# Allowed clock intervals of a wave pipeline

In a wave pipeline a register launches a new word into combinational logic before the preceding words have been captured. No registers stand between the words in flight: the delay of the logic holds them apart. We derive the set of clock periods $T$ for which every word is captured correctly $N$ periods after its launch.

## 1. Premises and conventions

**P1. Circuit.** A launching register drives an acyclic network of gates, whose outputs feed a capturing register. Every gate lies on a path between the two. Both registers are edge-triggered with the same nominal period $T>0$, and all flip-flops of one register see the same edge. Edge $k$ launches word $k$.

**P2. Clock.** Launching edge $k$ occurs at time $L_k$, which increases with $k$, and capturing edge $m$ at time $C_m$:

$$L_k=kT+\lambda_k,\qquad C_m=mT+\gamma_m,\qquad |\gamma_m-\lambda_k|\le e .$$

The clock uncertainty $e\ge0$ bounds the error of a capturing edge relative to a launching edge, skew and jitter together. The relative error thus ranges over a width $2e$. The bound is the same for all $k$, $m$ and $T$. Every error pattern within it is admitted, including the constant offsets $+e$ and $-e$.

**P3. Launching register.** Its clock-to-output delay lies between $c^-$ and $c^+$, with $0<c^-\le c^+$. Its outputs hold word $k$ throughout $[L_k+c^+,\;L_{k+1}+c^-]$.

**P4. Gates.** The connection from input $u$ to the output $v$ of a gate has delay bounds $0<d^-_{uv}\le d^+_{uv}$, wiring included, valid for all data. If each input $u$ holds a fixed value throughout $[t-d^+_{uv},\;t-d^-_{uv}]$, the output at time $t$ is the gate's Boolean function of those values. Otherwise nothing is assumed about the output.

**P5. Capturing register.** An edge at $C_m$ stores the correct word if the register's inputs hold that word throughout the *aperture*

$$[C_m-t_{\rm s},\;C_m+t_{\rm h}] .$$

The setup time $t_{\rm s}$ and the hold time $t_{\rm h}$ are non-negative, and $t_{\rm s}+t_{\rm h}>0$.

**Conventions.** Word $k$ is to be captured by edge $k+N$, with one integer $N\ge1$ for all words. Between nominal edges, $N$ words have then been launched and not yet captured. Path delays are counted from the launching clock edge, so they include the clock-to-output delay. A timing condition met with equality counts as met.

## 2. The window in which a word is valid

Assign to each node $v$ a latest and an earliest arrival time, $D_v^+$ and $D_v^-$. At the outputs of the launching register set $D_v^\pm=c^\pm$. At the output of a gate set

$$D_v^+=\max_u\,(D_u^++d_{uv}^+),\qquad D_v^-=\min_u\,(D_u^-+d_{uv}^-), \tag{1}$$

where $u$ runs over the inputs of the gate. The network is acyclic, so the nodes can be ordered with every gate after its inputs, and (1) defines both times everywhere. Unrolling the recursion shows that $D_v^+$ is the largest sum of upper delay bounds along a path to $v$, and $D_v^-$ the smallest sum of lower bounds.

**Lemma.** Node $v$ carries the value belonging to word $k$ throughout

$$V_v(k)=[\,L_k+D_v^+,\;L_{k+1}+D_v^-\,]. \tag{2}$$

If the left end exceeds the right end, the window is empty and nothing is asserted.

*Proof,* by induction along the node order.

1. At the outputs of the launching register, (2) is P3.
2. Suppose (2) holds for all inputs $u$ of gate $v$, and take $t$ in $V_v(k)$.
3. By (1), $D_v^+-d_{uv}^+\ge D_u^+$. Hence $t-d_{uv}^+\ge L_k+D_u^+$.
4. By (1), $D_v^--d_{uv}^-\le D_u^-$. Hence $t-d_{uv}^-\le L_{k+1}+D_u^-$.
5. So $[t-d_{uv}^+,\;t-d_{uv}^-]$ lies inside $V_u(k)$ for each input. All inputs hold their values for word $k$ over the times that P4 requires, and the output at $t$ is the value for word $k$. ∎

The window opens when the slowest signal of word $k$ has arrived. It closes when the fastest signal of word $k+1$ can arrive. The proof nowhere requires a word to leave the network before the next one enters.

Let $D_{\max}$ be the largest $D_v^+$ and $D_{\min}$ the smallest $D_v^-$ among the inputs of the capturing register. The intersection of their windows is

$$V(k)=[\,L_k+D_{\max},\;L_{k+1}+D_{\min}\,]. \tag{3}$$

Its length is the spacing of the two launching edges minus the *delay spread* $D_{\max}-D_{\min}$.

**Internal nodes.** For any input $u$ of gate $v$, (1) gives

$$D_v^+-D_v^-\;\ge\;(D_u^+-D_u^-)+(d_{uv}^+-d_{uv}^-)\;\ge\;D_u^+-D_u^- .$$

The spread does not decrease along a path. By P1 every node leads to the capturing register, so every internal window is at least as long as $V(k)$. If $V(k)$ is non-empty, so are all internal windows, and P4 imposes no further condition inside the network.

## 3. Setup and hold conditions

**Definition.** A period $T$ is *allowed with latency* $N$ if the aperture of edge $k+N$ lies inside $V(k)$, for every $k$ and every clock error admitted by P2. By the lemma and P5, every word is then captured correctly. A period allowed with no $N$ is *forbidden*: the windows (3) do not guarantee its operation.

One interval lies inside another when two inequalities hold, one at each end.

**Setup.** Word $k$ must have settled when the aperture opens:

$$L_k+D_{\max}\le C_{k+N}-t_{\rm s}.$$

Insert the edge times from P2. The term $kT$ cancels:

$$NT-D_{\max}-t_{\rm s}+(\gamma_{k+N}-\lambda_k)\ge0 .$$

The left side is smallest for an early capturing edge, $\gamma_{k+N}-\lambda_k=-e$. P2 admits this case. The inequality therefore holds for all admitted errors if and only if

$$S\equiv NT-A\ge0,\qquad A\equiv D_{\max}+t_{\rm s}+e. \tag{4}$$

**Hold.** Word $k+1$ must not arrive before the aperture closes:

$$C_{k+N}+t_{\rm h}\le L_{k+1}+D_{\min}.$$

Word $k+1$ starts one period after word $k$, so $N-1$ periods separate its launch from this capturing edge:

$$D_{\min}-t_{\rm h}-(N-1)T-(\gamma_{k+N}-\lambda_{k+1})\ge0 .$$

The left side is smallest for a late capturing edge, $\gamma_{k+N}-\lambda_{k+1}=+e$, which P2 also admits. The inequality holds for all admitted errors if and only if

$$H\equiv B-(N-1)T\ge0,\qquad B\equiv D_{\min}-t_{\rm h}-e. \tag{5}$$

$S$ and $H$ are the worst-case setup and hold slacks. $A$ is the longest delay increased by its margins, and $B$ the shortest delay reduced by its margins.

## 4. The allowed interval for each latency

**Case $N=1$.** The period drops out of (5), which becomes $B\ge0$, or $D_{\min}\ge t_{\rm h}+e$. If $B<0$, then $H<0$ for every $N\ge1$ and every $T$, and no period is allowed. Assume $B\ge0$ from here on. Condition (4) then leaves the half-line

$$I_1=[A,\infty).$$

**Case $N>1$.** Divide (4) by $N$ and (5) by $N-1$:

$$\boxed{\;\frac{D_{\max}+t_{\rm s}+e}{N}\;\le\;T\;\le\;\frac{D_{\min}-t_{\rm h}-e}{N-1}\;} \tag{6}$$

Call this interval $I_N=[A/N,\;B/(N-1)]$. Below its lower end, the capturing edge comes too soon for word $k$. Above its upper end, the edge comes so late that word $k+1$ may already have arrived. With $N>1$ the clock can therefore be too slow as well as too fast.

**A bound for all latencies.** Add the two slacks. The latency cancels:

$$S+H=T-W,\qquad W\equiv A-B. \tag{7}$$

Both slacks are non-negative at an allowed period, so

$$\boxed{\;T\;\ge\;W=D_{\max}-D_{\min}+t_{\rm s}+t_{\rm h}+2e\;} \tag{8}$$

One period has to contain the delay spread, the aperture and the full range of the clock error. The uncertainty enters twice because one period must serve both the early and the late capturing edge. By P5, $W>0$. Adding the same delay to every path changes $A$ and $B$ equally and leaves $W$ unchanged.

## 5. Structure of the allowed set

### Number of intervals

For $N>1$ the width of $I_N$ is, with $B=A-W$,

$$\frac{B}{N-1}-\frac{A}{N}=\frac{NB-(N-1)A}{N(N-1)}=\frac{A-NW}{N(N-1)}. \tag{9}$$

So $I_N$ is non-empty if and only if $NW\le A$. For $N=1$ the same inequality reads $B\ge0$, the condition found above. The possible latencies are

$$N=1,\dots,N_{\max},\qquad N_{\max}=\left\lfloor\frac{A}{W}\right\rfloor, \tag{10}$$

where $\lfloor x\rfloor$ is the largest integer not exceeding $x$. As $N$ rises, the numerator of (9) falls and the denominator grows, so the intervals narrow. If $A/W$ is an integer greater than 1, the last interval is a single point.

Solving $NW\le A$ for the shortest delay gives the balance that latency $N$ demands:

$$D_{\min}\;\ge\;t_{\rm h}+e+\Bigl(1-\frac1N\Bigr)A. \tag{11}$$

Lengthening the short paths at fixed $D_{\max}$ raises $B$ and leaves $A$ alone. It moves the upper end of each $I_N$ with $N>1$ upward and leaves the lower end in place.

### Gaps

The upper end of $I_{N+1}$ is $B/N$ and the lower end of $I_N$ is $A/N$. Their distance is

$$\frac AN-\frac BN=\frac WN>0. \tag{12}$$

Neighbouring intervals neither overlap nor touch. The allowed set is a union of $N_{\max}$ **separate intervals**, in the order of increasing period

$$I_{N_{\max}},\;\dots,\;I_2,\;I_1 .$$

Each allowed period belongs to a single latency. A continuous change of $T$ from one interval to the next passes through forbidden periods.

### A test without the latency

**Claim.** $T$ is forbidden if and only if some positive integer multiple $jT$ lies in the open interval $(B,A)$.

*Proof.* Suppose $T$ is allowed with latency $N$. Multiples with $j\le N-1$ are at most $B$, by (5). Multiples with $j\ge N$ are at least $A$, by (4). None lies in $(B,A)$.

Conversely, suppose no multiple lies in $(B,A)$. Let $N$ be the smallest integer with $NT\ge A$, so that (4) holds. Then $(N-1)T<A$. This quantity is either zero or a positive multiple outside $(B,A)$. In both cases it is at most $B$, and (5) holds. ∎

The forbidden set is thus the union of the bands $(B/j,\;A/j)$ for $j=1,2,\dots$ Band $j$ holds the periods at which the aperture of the $j$th edge after a launch can overlap the transitions caused by that launch. Bands $N$ and $N-1$ overlap when $A/N>B/(N-1)$, that is, for $N>N_{\max}$. They then merge and cover all periods below the last interval.

### Shortest period

The shortest allowed period is the lower end of the last interval:

$$T_{\min}=\frac{A}{N_{\max}}. \tag{13}$$

By (10), $N_{\max}W\le A<(N_{\max}+1)W$. Division by $N_{\max}$ gives

$$W\le T_{\min}<W\Bigl(1+\frac1{N_{\max}}\Bigr).$$

The bound (8) is reached if and only if $A/W$ is an integer. It is a necessary condition on $T$, whereas (6) is necessary and sufficient for the given $N>1$.

One word is captured per period. The greatest throughput, $1/T_{\min}$, is therefore $N_{\max}$ times the greatest throughput $1/A$ at $N=1$. The nominal time from launch to capture is $NT\ge A$ for every $N$, so it does not fall below its least value at $N=1$.

## 6. Margins

### Period with the largest slack

Within $I_N$, for $N>1$, $S$ rises with $T$ and $H$ falls. The smaller of the two is largest where they are equal. Setting $NT-A=B-(N-1)T$ gives

$$T_N^*=\frac{A+B}{2N-1},\qquad S=H=M_N=\frac{A-NW}{2N-1}. \tag{14}$$

An increase of $e$ lowers both slacks by the same amount. Hence $M_N$ is the additional clock uncertainty that can be tolerated at $T_N^*$.

### Designed offset of the capturing clock

Modify P2 by delaying every capturing edge by a fixed time $\Delta$, so that $C_m=mT+\Delta+\gamma_m$. The steps of Section 3 give

$$NT\ge A-\Delta,\qquad (N-1)T\le B-\Delta .$$

The difference of the right sides is still $W$, so (8) stands. Now choose

$$\Delta=A-NW. \tag{15}$$

The conditions become $NT\ge NW$ and $(N-1)T\le(N-1)W$. Both hold at $T=W$, with zero slack. A designed offset thus attains the bound (8). For $N=N_{\max}$, (10) gives $0\le\Delta<W$.

### Common drift of the delays

Return to $\Delta=0$. Let all delay bounds, together with $t_{\rm s}$ and $t_{\rm h}$, be multiplied by one factor $\kappa$, while $e$ stays fixed. The factor is constant during operation and lies anywhere in $[1-\eta,\,1+\eta]$, with $0<\eta<1$. One pair $(T,N)$ is to serve all $\kappa$.

By (1), $D_{\max}$ and $D_{\min}$ scale with $\kappa$. Condition (4) is tightest at the largest $\kappa$. Since $B\ge0$ implies $D_{\min}-t_{\rm h}\ge0$, condition (5) is tightest at the smallest. The intervals follow from the earlier formulas with $A$, $B$, $W$ replaced by

$$A_\eta=(1+\eta)(D_{\max}+t_{\rm s})+e,\qquad B_\eta=(1-\eta)(D_{\min}-t_{\rm h})-e,$$

$$W_\eta=A_\eta-B_\eta=W+\eta\,(A+B). \tag{16}$$

The last step uses $A+B=D_{\max}+t_{\rm s}+D_{\min}-t_{\rm h}$. Unlike $W$, the bound $W_\eta$ grows when the same delay is added to every path.

Latency $N>1$ survives if $(N-1)A_\eta\le NB_\eta$. This inequality is linear in $\eta$, with solution

$$\eta\le\eta_N=\frac{A-NW}{(N-1)(D_{\max}+t_{\rm s})+N(D_{\min}-t_{\rm h})}. \tag{17}$$

Drift also limits the latency however well the paths are balanced. We have $A_\eta\ge(1+\eta)(D_{\max}+t_{\rm s})$ and $B_\eta\le(1-\eta)(D_{\max}+t_{\rm s})$. Hence $B_\eta/A_\eta\le(1-\eta)/(1+\eta)$, and

$$N\le\frac{A_\eta}{W_\eta}=\frac{1}{1-B_\eta/A_\eta}\le\frac{1+\eta}{2\eta}.$$

**Range of validity.** Results (6) to (14) rest on P1–P5 and $B\ge0$. Result (15) uses the offset clock, and (16) and (17) use the common scale factor.

## 7. Illustration: a delay-balanced CMOS multiplier

### Model

Take a model multiplier for two unsigned operands of 16 bits each. All its delays are assumed parameters, and the results are those of the model.

One level of AND gates forms 16 rows of partial products. A level of full adders turns each group of three rows into two, so $r$ rows become $r-\lfloor r/3\rfloor$. Six levels reduce the count as

16 → 11 → 8 → 6 → 4 → 3 → 2.

A parallel-prefix adder of 32 bits adds the last two rows. It has one generate/propagate level, five prefix levels that each double the carry span, and one level of sum gates.

The network is balanced by padding: a signal that would skip a level passes through a buffer with that level's delay bounds. Every path then crosses every level, and (1) reduces to a sum over levels.

| Element | Levels | Assumed lower bound per level (ps) | Assumed upper bound per level (ps) |
|---|---|---|---|
| Clock to output | 1 | 50 | 60 |
| Partial products | 1 | 40 | 50 |
| Full adders | 6 | 100 | 115 |
| Generate/propagate | 1 | 45 | 55 |
| Prefix cells | 5 | 50 | 60 |
| Sum gates | 1 | 45 | 55 |

The sums are $D_{\min}$ = 1030 ps and $D_{\max}$ = 1210 ps, a spread of 180 ps. Assume further $t_{\rm s}$ = 40 ps, $t_{\rm h}$ = 20 ps and $e$ = 20 ps. Equations (4), (5) and (8) give

- $A$ = 1270 ps,
- $B$ = 990 ps,
- $W$ = 280 ps.

The ratio $A/W$ is 4.54, so $N_{\max}$ = 4 by (10).

### Allowed intervals

The ends follow from (6), and the best periods and their slacks from (14).

| $N$ | Allowed $T$ (ps) | Clock frequency (GHz) | $T_N^*$ (ps) | $M_N$ (ps) |
|---|---|---|---|---|
| 1 | 1270.0 and above | up to 0.787 | – | – |
| 2 | 635.0 to 990.0 | 1.01 to 1.57 | 753.3 | 236.7 |
| 3 | 423.3 to 495.0 | 2.02 to 2.36 | 452.0 | 86.0 |
| 4 | 317.5 to 330.0 | 3.03 to 3.15 | 322.9 | 21.4 |

By (12) the three gaps, taken downward in period, are 280.0, 140.0 and 93.3 ps wide.

For $N=5$, setup requires a period of at least 254.0 ps and hold permits at most 247.5 ps. The interval is empty. By (11) it would open if $D_{\min}$ were raised to 1056 ps at fixed $D_{\max}$.

The plot below shows the two limits in (6) on a logarithmic period axis, with $N$ treated as continuous and with $A$ = 1270 ps and $B$ = 990 ps held fixed. At each integer $N$ the allowed periods run from the setup limit up to the hold limit, and this interval narrows as $N$ rises. The limits cross at $N=A/W$ = 4.54 and $T=W$ = 280 ps, beyond which the hold limit lies below the setup limit and no period is allowed.

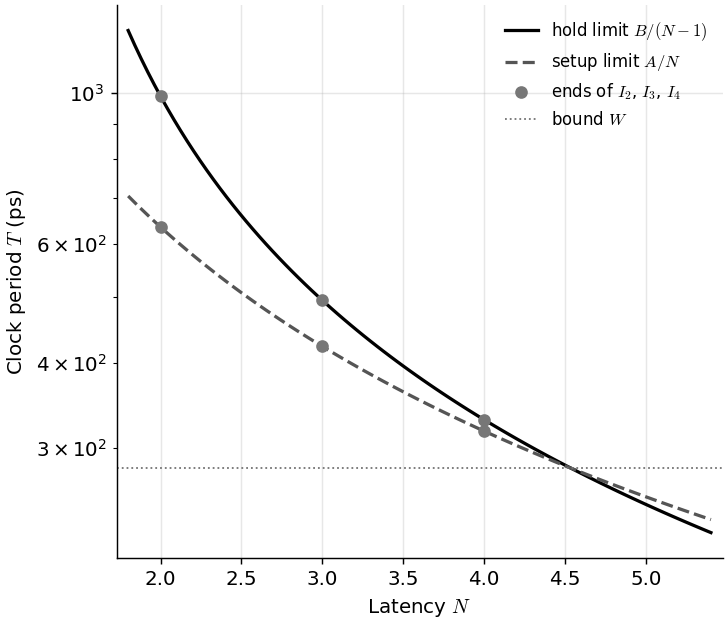

The shortest period is $T_{\min}$ = 317.5 ps, with four times the greatest throughput at $N=1$. It exceeds $W$. By (15), delaying the capturing clock by 150 ps would allow $T=W$ with $N=4$, a frequency of 3.57 GHz, at zero slack.

### An allowed and a forbidden period

Take $T=T_4^*$ and launch a word at time zero. With nominal launching edges its window (3) runs from 1210.0 to 1352.9 ps. The fourth edge after launch falls nominally at 1291.4 ps. Its aperture, widened by $e$ on each side, runs from 1231.4 to 1331.4 ps. It lies inside the window with 21.4 ps to spare at each end.

Now slow the clock to $T$ = 380 ps. This period satisfies (8) and is longer than every period in $I_4$. Yet $3T$ = 1140 ps lies between $B$ and $A$, so the period is forbidden. The third edge is too early for the word, and the fourth is too late to exclude the next word.

### Drift and balance

By (17), latency 4 tolerates a common drift of up to ±1.93 %, and latency 3 up to ±7.78 %. For an assumed drift of ±5 %, (16) gives $A_\eta$ = 1332.5 ps, $B_\eta$ = 939.5 ps and $W_\eta$ = 393.0 ps. The interval $I_4$ vanishes, and $I_3$ shrinks to the range from 444.2 to 469.8 ps.

Finally, remove the padding, with no drift and with $D_{\max}$ unchanged. The least significant product bit is a single AND of two operand bits, so $D_{\min}$ falls to 90 ps. Then $B$ = 50 ps, $W$ = 1220 ps and $A/W$ = 1.04. Hence $N_{\max}=1$: the unpadded multiplier keeps $I_1$ and loses the three intervals of shorter period.